# The nonlocal Stoney relation from a two-mode plate model

## 1. Premises and conventions

- The substrate is a homogeneous, isotropic, linearly elastic disc with radius $R$, thickness $h_s\ll R$, Young's modulus $E$ and Poisson ratio $\nu$, where $-1<\nu<1/2$.
- The disc is free: the film is its sole load, and it is flat without the film.
- The coordinate $z$ runs from the mid-plane toward the film. The mid-plane moves by $u(r)$ radially and by $w(r)$ along $z$, with $w(0)=w'(0)=0$. A prime means $d/dr$.
- The disc is a Kirchhoff plate in plane stress. Strains are linear in the displacements, so terms in $w'^2$ are dropped.
- A film of thickness $t(r)\ll h_s$ is bonded to the face $z=h_s/2$. Its stress $\sigma$, averaged through its thickness, is the same in the radial and hoop directions. The film force per unit length is $f(r)=\sigma t$, positive in tension.
- The force $f$ is smooth and prescribed: its change due to the deformation of the disc is dropped, as is the bending stiffness of the film.

All results below hold under these premises. The curvatures and their sum are

$$\kappa_r=w'',\qquad \kappa_\theta=\frac{w'}{r},\qquad S=\kappa_r+\kappa_\theta=\frac1r\,(rw')'. \tag{1}$$

Positive curvature means that the film side is concave. With $x=r^2/R^2$, the area average of a quantity $q$ is $\langle q\rangle=\int_0^1 q\,dx$. Write $S_{\rm av}=\langle S\rangle$ and $f_{\rm av}=\langle f\rangle$. Two stiffnesses are used:

$$D=\frac{Eh_s^3}{12(1-\nu^2)},\qquad K=\frac{2D}{h_s}=\frac{Eh_s^2}{6(1-\nu^2)}. \tag{2}$$

## 2. Energy and equilibrium

The strains at height $z$ are $\varepsilon_r=u'-z\kappa_r$ and $\varepsilon_\theta=u/r-z\kappa_\theta$. The disc stores the energy density

$$\frac{E}{2(1-\nu^2)}\left(\varepsilon_r^2+\varepsilon_\theta^2+2\nu\,\varepsilon_r\varepsilon_\theta\right).$$

The film adds $f(\varepsilon_r+\varepsilon_\theta)$ per unit area, evaluated at $z=h_s/2$.

Products of $u$ and $w$ in the disc energy are odd in $z$ and integrate to zero through the thickness. The film term is linear in the strains. The total is therefore a part in $u$ plus a part in $w$, and the two are minimised separately. The part in $w$, per unit area of the disc, is

$$U=\frac D2\left\langle \kappa_r^2+\kappa_\theta^2+2\nu\kappa_r\kappa_\theta\right\rangle-\frac{h_s}{2}\langle fS\rangle. \tag{3}$$

Define the net moments of disc and film together:

$$M_r=D(\kappa_r+\nu\kappa_\theta)-\frac{h_sf}{2},\qquad M_\theta=D(\kappa_\theta+\nu\kappa_r)-\frac{h_sf}{2}.$$

The variation of (3) is $\delta U=\langle M_r\,\delta w''+M_\theta\,\delta w'/r\rangle$. Integrate the first term by parts and let $\delta w'$ be arbitrary, at the rim too:

$$(rM_r)'=M_\theta,\qquad M_r(R)=0. \tag{4}$$

The quadratic form in (3) is positive definite for $|\nu|<1$. A regular solution of (4) is thus the unique minimum of $U$.

## 3. The two-mode model

### Basis

Look for a relation $f=A\,S+B\,S_{\rm av}$ with constants $A$ and $B$. A spherical cap, $w\propto r^2$, has $S=S_{\rm av}$ and fixes just the sum $A+B$. One further mode, with nonuniform $S$, separates $A$ from $B$.

Take the next even power, $r^4$, and combine it with $r^2$ so that its $S$ has zero mean. With $p_1=2x-1$, for which $\langle p_1\rangle=0$ and $\langle p_1^2\rangle=1/3$, the model is

$$w=\frac{R^2}{4}\left[S_0\,x+S_1\left(\frac{x^2}{2}-x\right)\right],\qquad f=f_0+f_1p_1. \tag{5}$$

The force is a parabola in $r$ with mean $f_0$, centre value $f_0-f_1$ and rim value $f_0+f_1$. From (1),

$$\kappa_r=\frac{S_0+S_1(3x-1)}{2},\qquad \kappa_\theta=\frac{S_0+S_1(x-1)}{2},\qquad S=S_0+S_1p_1.$$

Hence $S_{\rm av}=S_0$. The rim slope is $w'(R)=RS_0/2$, to which the second mode adds nothing.

### Solution

The averages needed in (3) are

$$\langle\kappa_r^2\rangle=\frac{S_0^2+S_0S_1+S_1^2}{4},\qquad \langle\kappa_\theta^2\rangle=\frac{S_0^2-S_0S_1+S_1^2/3}{4},$$

$$\langle\kappa_r\kappa_\theta\rangle=\frac{S_0^2}{4},\qquad \langle fS\rangle=f_0S_0+\frac{f_1S_1}{3}.$$

The terms in $S_0S_1$ cancel, so the modes are uncoupled:

$$U=\frac D2\left[\frac{1+\nu}{2}\,S_0^2+\frac{S_1^2}{3}\right]-\frac{h_s}{2}\left[f_0S_0+\frac{f_1S_1}{3}\right]. \tag{6}$$

Setting $\partial U/\partial S_0=\partial U/\partial S_1=0$ gives

$$f_0=\frac{1+\nu}{2}\,K S_0,\qquad f_1=K S_1. \tag{7}$$

The mean force and the force variation meet different stiffnesses, in the ratio $(1+\nu)/2$. Comparison with $f=AS+BS_{\rm av}$ gives $A=K$ and $A+B=K(1+\nu)/2$. So $B=-K(1-\nu)/2$, and

$$f=K\left[S-\frac{1-\nu}{2}\,S_0\right]. \tag{8}$$

For $f_1=0$ the curvatures are equal, $\kappa_r=\kappa_\theta=\kappa=S_0/2$, and (7) is Stoney's formula:

$$f=\frac{Eh_s^2}{6(1-\nu)}\,\kappa=K(1+\nu)\,\kappa. \tag{9}$$

### The two-mode solution is exact for a parabolic force

Insert (5) and (7) into the net moments. The terms in $S_0$ cancel and leave

$$M_r=\frac{D(1-\nu)S_1}{2}\,(1-x),\qquad M_\theta=\frac{D(1-\nu)S_1}{2}\,(1-3x).$$

Then $(rM_r)'=M_r+2x\,dM_r/dx=M_\theta$, and $M_r$ vanishes at $x=1$. Both conditions (4) hold. For a parabolic force, no further basis function can lower the energy.

## 4. The general statement

### Derivation

Now let $f(r)$ and $w(r)$ be arbitrary. Split the quadratic form in (3):

$$\kappa_r^2+\kappa_\theta^2+2\nu\kappa_r\kappa_\theta=S^2-2(1-\nu)\,\kappa_r\kappa_\theta.$$

Both $rS=(rw')'$ and $r\kappa_r\kappa_\theta=(w'^2/2)'$ are derivatives, so their integrals are fixed by the rim slope:

$$S_{\rm av}=\frac{2w'(R)}{R},\qquad \langle\kappa_r\kappa_\theta\rangle=\frac{w'(R)^2}{R^2}=\frac{S_{\rm av}^2}{4}. \tag{10}$$

The energy becomes a functional of $S$ alone:

$$U=\frac D2\left[\langle S^2\rangle-\frac{1-\nu}{2}\,S_{\rm av}^2\right]-\frac{h_s}{2}\langle fS\rangle. \tag{11}$$

Each $S(r)$ determines one $w(r)$ through (1), so $S$ may be varied freely. Since $\delta S_{\rm av}=\langle\delta S\rangle$,

$$\delta U=\left\langle\left[DS-\frac{D(1-\nu)}{2}\,S_{\rm av}-\frac{h_sf}{2}\right]\delta S\right\rangle.$$

The bracket must vanish at each radius. This is the nonlocal Stoney relation:

$$\boxed{\,f(r)=\frac{Eh_s^2}{6(1-\nu^2)}\left[S(r)-\frac{1-\nu}{2}\,S_{\rm av}\right]\,} \tag{12}$$

It has the coefficients of (8). The nonlocal term comes from the Gaussian curvature $\kappa_r\kappa_\theta$, whose average depends on the rim slope and on nothing else.

### Inverse and consequences

Averaging (12) gives $f_{\rm av}=K(1+\nu)S_{\rm av}/2$. Eliminating $S_{\rm av}$,

$$S(r)=\frac{f(r)+\gamma f_{\rm av}}{K},\qquad \gamma=\frac{1-\nu}{1+\nu}. \tag{13}$$

**Bare regions.** Where $f=0$, the curvature sum is $\gamma f_{\rm av}/K$. If $f_{\rm av}\neq0$, film elsewhere on the disc therefore bends a region that carries none.

**Rim slope.** By (10), $f_{\rm av}=K(1+\nu)\,w'(R)/R$. The rim slope gives the mean force for any axisymmetric profile.

**Pointwise use of Stoney's formula.** Put the local mean curvature $S/2$ into (9) and call the result $f_{\rm loc}$. By (13),

$$f_{\rm loc}=\frac{1+\nu}{2}\,KS=f_{\rm av}+\frac{1+\nu}{2}\,(f-f_{\rm av}). \tag{14}$$

This estimate has the right mean, but it shrinks each deviation from the mean by the factor $(1+\nu)/2$.

**Bow.** Integrating (1) once gives $dw/dx=(R^2/4x)\int_0^xS\,d\xi$, where $\xi$ is a dummy for $x$. A second integration, by parts, gives the height of the rim above the centre:

$$w(R)=-\frac{R^2}{4}\int_0^1S\,\ln x\;dx. \tag{15}$$

For the two modes, $w(R)=R^2(S_0-S_1/2)/4$. Reading this bow as that of a sphere, $\kappa=2w(R)/R^2$, and using (9) gives

$$f_{\rm bow}=\frac{2K(1+\nu)\,w(R)}{R^2}=f_0-\frac{1+\nu}{4}\,f_1. \tag{16}$$

The first equality defines $f_{\rm bow}$ for any profile, and the second holds for a parabolic one. A parabolic force that falls toward the rim has $f_1<0$, so $f_{\rm bow}$ then exceeds the mean force.

### What the two modes leave out

Expand $f=\sum f_np_n$ and $S=\sum S_np_n$ in the shifted Legendre polynomials $p_n=P_n(2x-1)$. They obey $\langle p_mp_n\rangle=\delta_{mn}/(2n+1)$, so $f_n=(2n+1)\langle fp_n\rangle$. Equation (11) becomes

$$U=\frac D2\left[\frac{1+\nu}{2}\,S_0^2+\sum_{n\ge1}\frac{S_n^2}{2n+1}\right]-\frac{h_s}{2}\sum_{n\ge0}\frac{f_nS_n}{2n+1}.$$

Its terms with $n=0$ and $n=1$ are (6). Every mode with $n\ge1$ obeys $f_n=KS_n$. The general problem thus has two distinct stiffnesses, and the two-mode model contains one mode of each kind.

For a general force, mark the two-mode truncation with a hat: $\hat f=f_0+f_1p_1$ and $\hat S=S_0+S_1p_1$. Because the modes are uncoupled, $S_0$ and $S_1$ keep the values (7), and

$$S-\hat S=\frac{f-\hat f}{K}. \tag{17}$$

At the minimum, $U=-h_s\langle fS\rangle/4$. With (13),

$$U_{\min}=-\frac{h_s}{4K}\left[\frac{2f_{\rm av}^2}{1+\nu}+V\right],\qquad V=\left\langle(f-f_{\rm av})^2\right\rangle. \tag{18}$$

The truncation replaces the variance $V$ by $f_1^2/3$. It captures the fraction $V^{-1}f_1^2/3$ of the part of $U_{\min}$ that is due to nonuniformity.

## 5. Interface shear

Let $u_s(r)$ be the radial displacement of the coated face. There $\varepsilon_r+\varepsilon_\theta=(ru_s)'/r$. In a virtual displacement the film does work on the disc equal to minus the change of its own energy:

$$-2\pi\int_0^R f\,(r\,\delta u_s)'\,dr=2\pi\int_0^R f'\,\delta u_s\,r\,dr-2\pi R\,f(R)\,\delta u_s(R).$$

The first term on the right is the work of a shear traction $\tau$ on the disc, counted positive outward. The second is the work of a line force $f(R)$ per unit length at the rim, directed inward for a tensile film. Since $S_{\rm av}$ is a constant, (12) gives

$$\tau=\frac{df}{dr}=K\,\frac{dS}{dr}. \tag{19}$$

The shear is local in the curvature gradient. A uniform film has $\tau=0$ and loads the disc through the rim force. In the two-mode model,

$$\hat\tau=\frac{4f_1r}{R^2}. \tag{20}$$

## 6. Force profile from an off-centre source

A small source faces the wafer from a distance $H$ and lies a distance $a$ from the rotation axis. Its surface is parallel to the wafer. Assume cosine-law emission, straight flight, unit sticking, uniform film density and a whole number of turns at constant speed. Assume also that $\sigma$ is independent of radius and thickness, so that $f\propto t$.

A point at radius $r$ and rotation angle $\psi$ lies at a distance $d$ from the source, with

$$d^2=H^2+a^2+r^2-2ar\cos\psi.$$

The cosines of emission and incidence both equal $H/d$, so the arrival rate is proportional to $H^2/d^4$. For $C_1>|C_2|$, the average over a turn follows from

$$\frac1{2\pi}\int_0^{2\pi}\frac{d\psi}{(C_1-C_2\cos\psi)^2}=\frac{C_1}{(C_1^2-C_2^2)^{3/2}}.$$

Put $\eta=H/R$, $\alpha=a/R$, $c=\eta^2+\alpha^2$ and $b=\eta^2-\alpha^2$. With centre thickness $t_c$ and centre force $f_c=\sigma t_c$,

$$f=f_c\,\frac{g(x)}{g(0)},\qquad g=\frac{\eta^2(x+c)}{Q^{3/2}},\qquad Q=(x+c)^2-4\alpha^2x, \tag{21}$$

where $g(0)=\eta^2/c^2$. Using $dQ/dx=2(x+b)$, the shear (19) is

$$\tau=\frac{2r}{R^2}\,\frac{f_c}{g(0)}\,\frac{dg}{dx},\qquad \frac{dg}{dx}=\frac{\eta^2\left[Q-3(x+c)(x+b)\right]}{Q^{5/2}}. \tag{22}$$

At the centre, $dg/dx=2\eta^2(2\alpha^2-\eta^2)/c^4$. The thickness has a local maximum there for $a<H/\sqrt2$ and a local minimum for $a>H/\sqrt2$.

The two mode amplitudes need two successive integrals of $g$. Both vanish at $x=0$ and are verified by differentiation:

$$G(x)=\int_0^x g\,d\xi=\frac12\left[1+\frac{x-c}{\sqrt Q}\right],$$

$$J(x)=\int_0^x G\,d\xi=\frac{x+\sqrt Q-c}{2}-\eta^2\ln\frac{x+b+\sqrt Q}{2\eta^2}.$$

With one integration by parts for $f_1=3\langle fp_1\rangle$,

$$f_0=f_{\rm av}=\frac{f_c\,G(1)}{g(0)},\qquad f_1=\frac{3f_c\,[G(1)-2J(1)]}{g(0)}. \tag{23}$$

Equations (7) and (23) solve the two-mode model in closed form. Equations (13) and (21) give the curvature sum for the full profile.

## 7. Numbers for a model tungsten film

The wafer has $R$ = 100 mm and $h_s$ = 0.7 mm. The source has $H$ = 100 mm and $a$ = 50 mm, and the centre thickness is $t_c$ = 200 nm. The assumed elastic constants of the wafer are $E$ = 160 GPa and $\nu$ = 0.25. The film stands for a sputtered tungsten layer with an assumed tensile stress $\sigma$ = 1.2 GPa. The results belong to this model.

Equation (2) gives $K$ = 13.9 kN, and the centre force is $f_c$ = 240 N/m. Equations (23) and (7) give the amplitudes:

| Mode $n$ | $f_n$ (N/m) | $S_n$ (km$^{-1}$) |
|---|---|---|
| 0 | 164.2 | 18.85 |
| 1 | -69.8 | -5.01 |

### Force

The table compares the full force (21), its two-mode truncation and the pointwise Stoney estimate (14) formed from the full curvature.

| $r/R$ | $t$ (nm) | $f$ (N/m) | $\hat f$ (N/m) | $f_{\rm loc}$ (N/m) |
|---|---|---|---|---|
| 0 | 200.0 | 240.0 | 234.1 | 211.6 |
| 1/4 | 191.7 | 230.1 | 225.4 | 205.4 |
| 1/2 | 165.7 | 198.9 | 199.2 | 185.9 |
| 3/4 | 126.1 | 151.3 | 155.5 | 156.1 |
| 1 | 85.9 | 103.0 | 94.4 | 126.0 |

The pointwise estimate keeps a fraction 0.625 of each deviation from the mean. It is too low by 11.8 % at the centre and too high by 22.3 % at the rim. At both places the two-mode force lies closer to $f$. By (18), the second mode captures 99.2 % of the energy due to nonuniformity.

The pointwise estimate $f_{\rm loc}$ is flatter than the full force $f$ and crosses it only where both equal the mean, 164.2 N/m. The figure shows both against $r/R$, together with the two-mode force $\hat f$, for $H$ = 100 mm, $a$ = 50 mm and $\nu$ = 0.25. The parabola $\hat f$ follows $f$ across the wafer, and its largest gap, 8.6 N/m, lies at the rim.

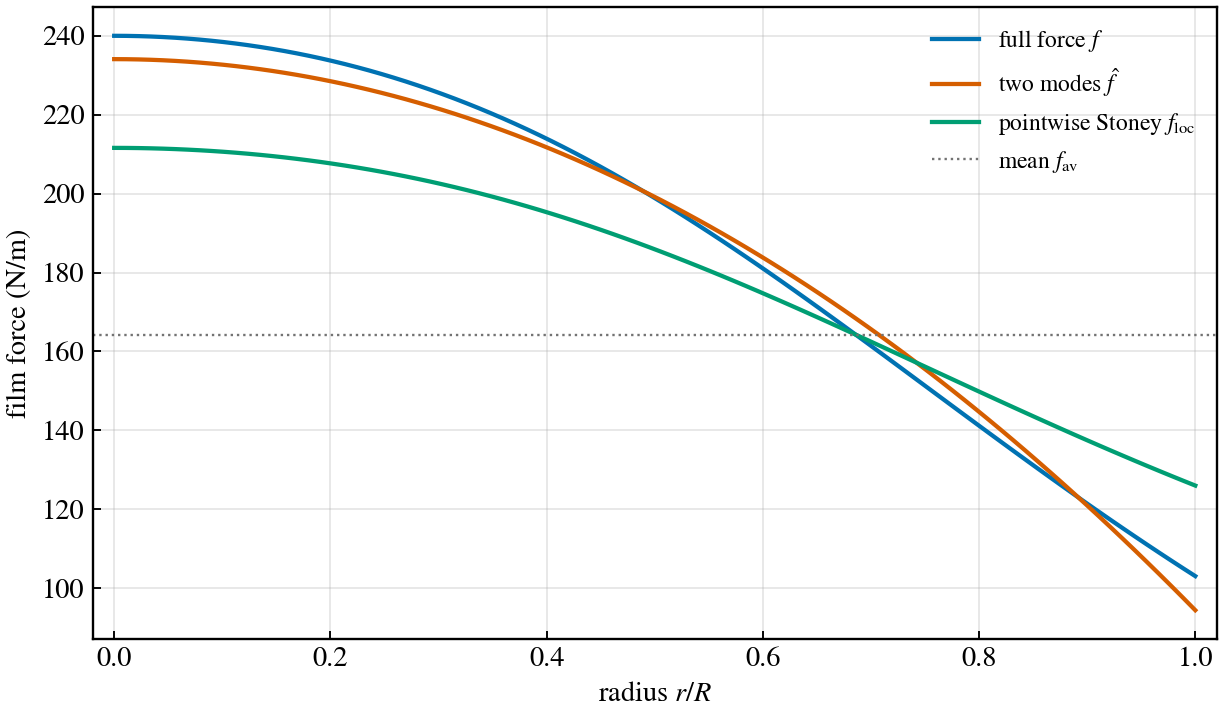

### Curvature and shear

Here $S$ comes from (13), $\tau$ from (22) and $\hat\tau$ from (20).

| $r/R$ | $S$ (km$^{-1}$) | $\hat S$ (km$^{-1}$) | $\tau$ (kPa) | $\hat\tau$ (kPa) |
|---|---|---|---|---|
| 0 | 24.29 | 23.87 | 0 | 0 |
| 1/4 | 23.58 | 23.24 | -0.81 | -0.70 |
| 1/2 | 21.34 | 21.36 | -1.66 | -1.40 |
| 3/4 | 17.93 | 18.23 | -2.03 | -2.10 |
| 1 | 14.46 | 13.84 | -1.75 | -2.79 |

The nonlocal term $\gamma f_{\rm av}/K$ of (13) equals 7.07 km$^{-1}$. It supplies 29 % of $S$ at the centre and 49 % at the rim.

The tabulated shear is negative away from the centre, so the film pulls the wafer face inward. At the rim the truncation misses the force by 8.4 % and the shear by 60 %. The slope of the omitted part $f-\hat f$ thus causes a larger relative error there than its value does.

### Bow

Equation (15) gives $w(R)$ = 53.61 µm for the full profile, which is 0.077 of the wafer thickness. The two modes give 53.40 µm. By (16), the full bow read as that of a sphere yields $f_{\rm bow}$ = 186.8 N/m, which is 13.7 % above the mean force. The rim slope, 0.0943 %, yields the mean force itself and is the same in both descriptions.

For a check that does not use (12), minimise (3) directly with $w=R^2\sum_{n=1}^{6}q_nx^n/(2n)$. Term $n$ has $\kappa_\theta=q_nx^{n-1}$ and $\kappa_r=(2n-1)q_nx^{n-1}$, so the stationarity conditions are

$$\sum_{n=1}^{6}\left[\frac{(2m-1)(2n-1)+1}{m+n-1}+2\nu\right]q_n=\frac{2m}{K}\left\langle f\,x^{m-1}\right\rangle,\qquad m=1,\dots,6.$$

Their solution has a bow of 53.61 µm and a centre curvature sum of 24.29 km$^{-1}$, in agreement with (15) and (13).

## 8. Worked inversion: the sign of the force

Let the same wafer carry a different film, whose stress may vary with radius. Suppose its shape has the two-mode form (5), with made-up readings $S(0)$ = 18 km$^{-1}$ and $S(R)$ = 2 km$^{-1}$. Since $S$ is linear in $x$, it is positive at every radius, and its average is the mean of the two readings, 10.0 km$^{-1}$.

Equation (12) gives $f(0)$ = 198.6 N/m and $f(R)$ = -24.4 N/m. The film is tensile at the centre and compressive at the rim. The pointwise estimate (14) gives 17.4 N/m at the rim, with the wrong sign.

By (12), the film is compressive wherever $S<(1-\nu)S_{\rm av}/2$. For $S_{\rm av}>0$, the pointwise estimate therefore reports tension in a compressive film at every radius where $0<S<(1-\nu)S_{\rm av}/2$.